# Appendix: Gap spectral function and isotope scaling of the zero-point renormalisation

The phonon-induced shift of a band gap can be written as one integral over a gap spectral function. In a monatomic crystal this function has a simple dependence on the atomic mass $M$, which fixes the isotope shift of the gap. The general statement is derived first. A ring of two atoms with two electronic states and two vibrational modes then realises it exactly. The ring is given the masses of $^{28}$Si and $^{30}$Si and carries an indirect exciton. Its other parameters are assumed, so its energies belong to the model and not to silicon.

## 1. General statement

**Premises.** The crystal is finite and periodic, its atoms all have mass $M$, and its lattice parameters are fixed. The nuclei move harmonically with force-constant matrix $\Phi$. The band edges $c$ and $v$ are nondegenerate, and the gap $E_g=\varepsilon_c-\varepsilon_v$ is expanded to second order in the nuclear displacements $u_i$, where $i$ labels atom and direction. The electrons follow the nuclei adiabatically. Hence $\Phi$ and the matrix

$$C_{ij}=\frac{\partial^2E_g}{\partial u_i\,\partial u_j}$$

do not depend on $M$.

For each edge state $k$, second-order perturbation theory gives

$$\frac{\partial^2\varepsilon_k}{\partial u_i\partial u_j}=\langle k|\partial_i\partial_jH|k\rangle+2\,\mathrm{Re}\sum_{m\neq k}\frac{\langle k|\partial_iH|m\rangle\langle m|\partial_jH|k\rangle}{\varepsilon_k-\varepsilon_m}.$$

The first term is the Debye–Waller term and the second the Fan term. Phonon energies are absent from the denominators, and this is where the adiabatic premise enters.

**Mode derivatives.** Let $e_s$ be real, normalised eigenvectors with $\Phi e_s=M\omega_s^2e_s$. The index $s$ stands for the pair $(\mathbf q,\nu)$, with $\pm\mathbf q$ partners combined into real modes. Uniform translations leave the gap unchanged, satisfy $Ce_s=0$ and are omitted. All other $\omega_s$ are positive. In thermal equilibrium

$$\langle u_iu_j\rangle=\sum_s\frac{\hbar}{M\omega_s}\left(n_s+\tfrac12\right)e_{s,i}e_{s,j},\qquad n_s=\frac{1}{e^{\hbar\omega_s/k_BT}-1}.$$

The linear term of the gap averages to zero. The quadratic term gives

$$\Delta E_g=\tfrac12\sum_{ij}C_{ij}\langle u_iu_j\rangle=\sum_s\frac{\partial E_g}{\partial n_s}\left(n_s+\tfrac12\right),\qquad \frac{\partial E_g}{\partial n_s}=\frac{\hbar\,e_s^{T}Ce_s}{2M\omega_s}.$$

**Gap spectral function.** With the definition

$$g^2F(\omega)=\sum_s\frac{\partial E_g}{\partial n_s}\,\delta(\omega-\omega_s),$$

which has the dimension of energy times time, the shift and its zero-temperature value are

$$\Delta E_g(T)=\int_0^\infty g^2F(\omega)\left[n(\omega,T)+\tfrac12\right]d\omega,\qquad \mathrm{ZPR}=\tfrac12\int_0^\infty g^2F(\omega)\,d\omega.$$

The notation contains a square, but $g^2F$ takes either sign, because $e_s^TCe_s$ does.

**Mass scaling.** Put $\omega_s=\lambda_s/\sqrt M$, where $\lambda_s^2$ is an eigenvalue of $\Phi$ and therefore independent of $M$. Then $\partial E_g/\partial n_s=M^{-1/2}c_s$ with $c_s=\hbar\,e_s^TCe_s/(2\lambda_s)$. The delta function obeys $\delta(\omega-\lambda_s/\sqrt M)=\sqrt M\,\delta(\sqrt M\,\omega-\lambda_s)$. The two powers of $M$ cancel:

$$g^2F(\omega)=G(\sqrt M\,\omega),\qquad G(\lambda)=\sum_sc_s\,\delta(\lambda-\lambda_s).$$

A heavier isotope thus compresses the spectral function along the frequency axis and leaves its height unchanged. Substituting $\lambda=\sqrt M\,\omega$ in the integral gives

$$\Delta E_g(T,M)=M^{-1/2}f(T\sqrt M),\qquad f(\tau)=\int_0^\infty G(\lambda)\left[\frac{1}{e^{\hbar\lambda/k_B\tau}-1}+\frac12\right]d\lambda.$$

At $T=0$ the argument of $f$ stays at zero for every mass. The static gap does not depend on $M$, so

$$\boxed{\;\mathrm{ZPR}\propto M^{-1/2},\qquad \left.\frac{dE_g}{dM}\right|_{T=0}=-\frac{\mathrm{ZPR}}{2M}\;}$$

A negative ZPR means that the gap grows with the mass. At finite temperature the argument of $f$ contributes as well:

$$\left.\frac{\partial E_g}{\partial M}\right|_T=-\frac{1}{2M}\left(\Delta E_g-T\,\frac{\partial\Delta E_g}{\partial T}\right).$$

**High temperature.** The expansion $n+\tfrac12=k_BT/\hbar\omega+\hbar\omega/(12k_BT)+O(T^{-3})$ yields

$$\Delta E_g=\frac{k_BT}{2}\,\mathrm{tr}(C\Phi^{+})+\frac{\hbar^2\,\mathrm{tr}\,C}{24Mk_BT}+O(T^{-3}),$$

where $\Phi^{+}$ is the inverse of $\Phi$ outside the translations. The leading term is independent of mass, so the isotope shift vanishes as $T\to\infty$. The expansion has no constant term. The high-temperature asymptote therefore extrapolates to the static gap at $T=0$, and the true gap at $T=0$ differs from this intercept by the ZPR.

## 2. The two-atom ring

**Hamiltonian.** Two atoms of mass $M$ form a straight chain with periodic boundary conditions and spacing $d$. Each atom has one orbital, and the ring holds one spinless electron. The atoms move in a plane. Their relative displacement has a longitudinal component $x$ and a transverse component $y$. The uniform translation separates off.

Two bonds connect the atoms. One is stretched along the chain by $x$, the other by $-x$, and both have transverse offset $|y|$. The hopping amplitudes are taken as

$$t_\pm=t_0\mp t_1x+\tfrac12ax^2-\tfrac12by^2,\qquad t_0,a,b>0.$$

In the basis of the two orbitals, with the common orbital energy set to zero, the electronic Hamiltonian is

$$H_{el}=-(t_++t_-)\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad t_++t_-=2t_0+ax^2-by^2.$$

The linear coupling $t_1$ cancels between the bonds. The eigenvectors are $(1,1)/\sqrt2$ with crystal momentum $k=0$ and $(1,-1)/\sqrt2$ with $k=\pi/d$. Their energies are $-(t_++t_-)$ and $+(t_++t_-)$. The gap from $k=0$ to $k=\pi/d$ is indirect:

$$E_g(x,y)=4t_0+\tfrac12C_Lx^2+\tfrac12C_Ty^2,\qquad C_L=4a,\quad C_T=-4b.$$

This surface is exactly quadratic. The first derivatives of $H_{el}$ vanish at $x=y=0$, so the Fan term is zero and the whole renormalisation is of Debye–Waller type.

**Exciton.** An electron–hole attraction is modelled by a constant $-B$, added to the energy of the $k=\pi/d$ state. The exciton energy at fixed nuclei is $E_x(x,y)=E_g(x,y)-B$. Since $B$ depends on neither displacement nor mass, the exciton and the gap have the same phonon shift.

**Vibrations.** With the electron in $k=0$, the total potential energy is taken as

$$U=\tfrac12K_Lx^2+\tfrac12K_Ty^2.$$

It includes the electronic energy of that state. The reduced mass is $M/2$, so the two modes have

$$\omega_s=\sqrt{2K_s/M},\qquad s=L,T.$$

Both are modes of wave number $\pi/d$, since the atoms move in opposite directions. The electronic eigenvectors do not depend on $x$ or $y$, so the nuclear kinetic energy does not mix them. The adiabatic separation is therefore exact here.

**Closed-form shift.** Each mode has mean square amplitude $(2\hbar/M\omega_s)(n_s+\tfrac12)$. Averaging $E_g(x,y)$ over the vibrations of the $k=0$ state gives

$$\Delta E_g=\sum_{s=L,T}D_s\left(n_s+\tfrac12\right),\qquad D_s=\frac{\hbar C_s}{M\omega_s}=\frac{\hbar\omega_s}{2}\,\frac{C_s}{K_s}.$$

The general formula agrees. For one direction the mode vector is $e=(-1,1)^T/\sqrt2$ and the matrix of second derivatives is $C_s\begin{pmatrix}1&-1\\-1&1\end{pmatrix}$. Hence $e^TCe=2C_s$ and $\partial E_g/\partial n_s=D_s$. The gap spectral function consists of two lines of opposite sign,

$$g^2F(\omega)=D_L\,\delta(\omega-\omega_L)+D_T\,\delta(\omega-\omega_T),$$

and the zero-point renormalisation is

$$\mathrm{ZPR}=\frac{D_L+D_T}{2}=\frac{\hbar}{2\sqrt{2M}}\left(\frac{C_L}{\sqrt{K_L}}+\frac{C_T}{\sqrt{K_T}}\right).$$

The bracket contains no mass. The law $M^{-1/2}$ holds for either line and for their sum, whatever the degree of cancellation.

## 3. Numbers for the two isotopes

The atomic masses are $M_{28}=$ 27.977 amu and $M_{30}=$ 29.974 amu. The assumed force constants are $K_L=$ 12 eV Å$^{-2}$ and $K_T=$ 1.5 eV Å$^{-2}$. The assumed curvatures of the hopping amplitude are $a=$ 0.1 eV Å$^{-2}$ and $b=$ 0.12 eV Å$^{-2}$. The values of $t_0$, $t_1$ and $B$ drop out of every shift below.

| Quantity | $M_{28}$ | $M_{30}$ |
|---|---:|---:|
| $\hbar\omega_L$ (meV) | 59.88 | 57.85 |
| $\hbar\omega_T$ (meV) | 21.17 | 20.45 |
| $D_L$ (meV) | 0.9980 | 0.9642 |
| $D_T$ (meV) | −3.387 | −3.273 |
| ZPR (meV) | −1.195 | −1.154 |

The transverse line outweighs the longitudinal one, and the ZPR is negative. Replacing $M_{28}$ by $M_{30}$ raises the average gap, and with it the average exciton energy, by

$$\mathrm{ZPR}_{28}\left(\sqrt{M_{28}/M_{30}}-1\right)=\text{0.0405 meV}.$$

The derivative at $M_{28}$, multiplied by the mass difference, gives 0.0426 meV. This linear estimate is larger because $-M^{-1/2}$ is a concave function of $M$, which lies below its tangent.

The shifts at finite temperature follow from the same two lines:

| $T$ (K) | $\Delta E_g$, $M_{28}$ (meV) | $\Delta E_g$, $M_{30}$ (meV) | Difference (meV) |
|---:|---:|---:|---:|
| 0 | −1.195 | −1.154 | 0.0405 |
| 100 | −1.511 | −1.489 | 0.0221 |
| 300 | −3.757 | −3.753 | 0.00411 |
| 600 | −7.432 | −7.430 | 0.00151 |

The gap falls from row to row, while the isotope difference shrinks. Every entry for $M_{30}$ also follows from the curve for $M_{28}$ through

$$\Delta E_g(T,M_{30})=\sqrt{\frac{M_{28}}{M_{30}}}\;\Delta E_g\!\left(T\sqrt{\frac{M_{30}}{M_{28}}},\,M_{28}\right).$$

**Sign of the isotope shift.** The ZPR and the high-temperature slope weight the two lines differently:

$$\mathrm{ZPR}\propto\frac{C_L}{\sqrt{K_L}}+\frac{C_T}{\sqrt{K_T}},\qquad \left.\frac{d\Delta E_g}{dT}\right|_{T\to\infty}=\frac{k_B}{2}\left(\frac{C_L}{K_L}+\frac{C_T}{K_T}\right).$$

For $C_L>0>C_T$ and $K_L>K_T$, the ZPR is positive and the slope negative when

$$\sqrt{\frac{K_L}{K_T}}<\frac{C_L}{|C_T|}<\frac{K_L}{K_T}.$$

With the assumed force constants this window runs from 2.83 to 8. The ring above has $C_L/|C_T|=$ 0.833, below the window, and both quantities are negative. Inside the window the gap would decrease on heating at high temperature, yet the heavier isotope would have the smaller gap at $T=0$. The sign of the high-temperature slope therefore does not determine the sign of the isotope shift.

$\Delta E_g$ is plotted against temperature for the ring above and for a ring inside the window, where $a$ is raised to 0.6 eV Å$^{-2}$ so that $C_L/|C_T|=$ 5; the mass $M_{28}$, $b=$ 0.12 eV Å$^{-2}$, $K_L=$ 12 eV Å$^{-2}$ and $K_T=$ 1.5 eV Å$^{-2}$ are held fixed. Both curves fall at high temperature, but at low temperature they lie on opposite sides of the static gap, so their ZPRs have opposite signs.

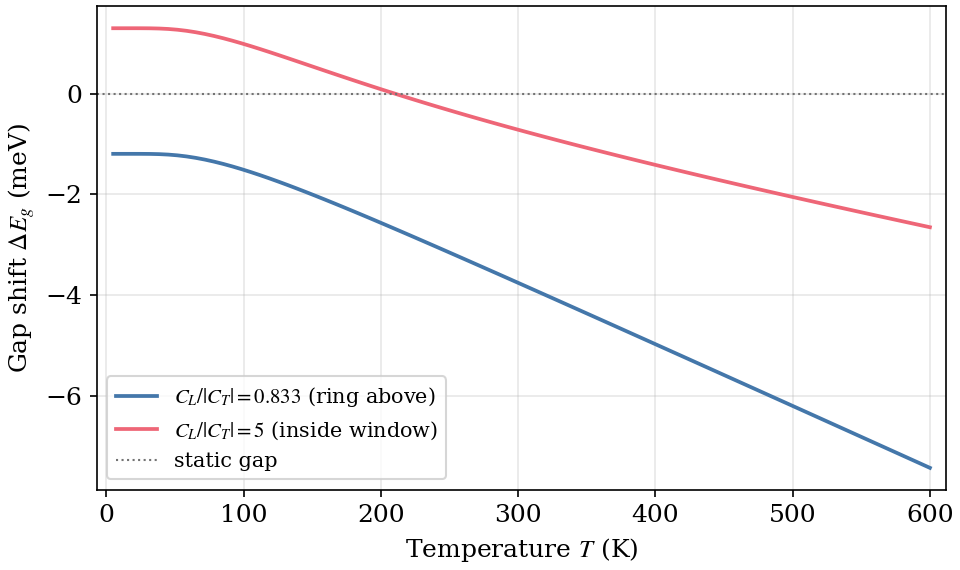

## 4. Exciton lines of the ring

The average gap refers to the vibrations of the $k=0$ state. A spectral line connects vibrational levels of two electronic states, and the ring allows both to be solved. In the exciton state the force constants are $K_s+C_s$, which are positive for the assumed values. The exciton frequencies are

$$\omega_s'=\omega_s\sqrt{1+C_s/K_s}.$$

The difference between the lowest levels of the two states is $4t_0-B+Z_x$, with

$$Z_x=\frac{\hbar}{2}\sum_s(\omega_s'-\omega_s).$$

To first order in $C_s/K_s$ this equals $\tfrac12\sum_sD_s=\mathrm{ZPR}$. The derivative $\partial E_g/\partial n_s$ is thus the first-order change of the phonon energy $\hbar\omega_s$ caused by the excitation. For $M_{28}$ the full value is $Z_x=$ −1.362 meV, compared with a ZPR of −1.195 meV. It lies lower because $\sqrt{1+r}\le1+r/2$.

The difference is a finite-size effect if the excitation is extended. Consider a crystal of $N$ cells in which $C$ and $\Phi$ share their eigenvectors, the number of modes grows as $N$, the frequencies are bounded, and each ratio $r_s=e_s^TCe_s/(e_s^T\Phi e_s)$ is of order $1/N$. The first-order terms then add up to a finite ZPR. The remaining terms, of order $r_s^2$, add up to order $1/N$ and vanish as $N\to\infty$.

The mass law survives without this limit. Both $\omega_s$ and $\omega_s'$ are proportional to $M^{-1/2}$, so $Z_x\propto M^{-1/2}$ and $dZ_x/dM=-Z_x/(2M)$ exactly. From $M_{28}$ to $M_{30}$ the energy difference between the lowest levels rises by 0.0461 meV.

**Phonon replicas.** A translation by one site reverses the signs of $x$ and $y$, and it reverses the sign of the $k=\pi/d$ state relative to the $k=0$ state. Coupling to spatially uniform light is invariant under this translation. The total number of vibrational quanta must therefore change by an odd number in the transition. At $T=0$ the zero-phonon line is forbidden, and the one-phonon emission lines lie at

$$P_s=4t_0-B+Z_x-\hbar\omega_s,\qquad \frac{dP_s}{dM}=\frac{\hbar\omega_s-Z_x}{2M}.$$

On going from $M_{28}$ to $M_{30}$ the longitudinal replica moves up by 2.08 meV and the transverse one by 0.764 meV. Each shift is more than ten times that of the exciton itself, because it contains the isotope change of the emitted phonon. The exciton shift is recovered by adding to each line position the phonon energy $\hbar\omega_s$ of the same isotope:

$$(P_s+\hbar\omega_s)_{30}-(P_s+\hbar\omega_s)_{28}=Z_{x,30}-Z_{x,28}.$$

## 5. Comparison

| General statement | Two-atom ring |
|---|---|
| $\partial E_g/\partial n_s=\hbar\,e_s^TCe_s/(2M\omega_s)$ | $D_s=\hbar C_s/(M\omega_s)$ |
| $g^2F(\omega)=G(\sqrt M\,\omega)$ | two lines with positions and weights $\propto M^{-1/2}$ |
| $\Delta E_g=M^{-1/2}f(T\sqrt M)$ | exact at every $T$, since $E_g(x,y)$ is quadratic |
| $dE_g/dM=-\mathrm{ZPR}/(2M)$ at $T=0$ | exact for the average gap; the lowest-level difference obeys it with $Z_x$ in place of ZPR |
| isotope shift vanishes as $T\to\infty$ | slope $\tfrac12k_B(C_L/K_L+C_T/K_T)$ without mass |

The scaling rests on three properties: a single atomic mass, harmonic force constants independent of that mass, and a gap surface that is quadratic in the displacements and also independent of the mass. The ring has all three by construction.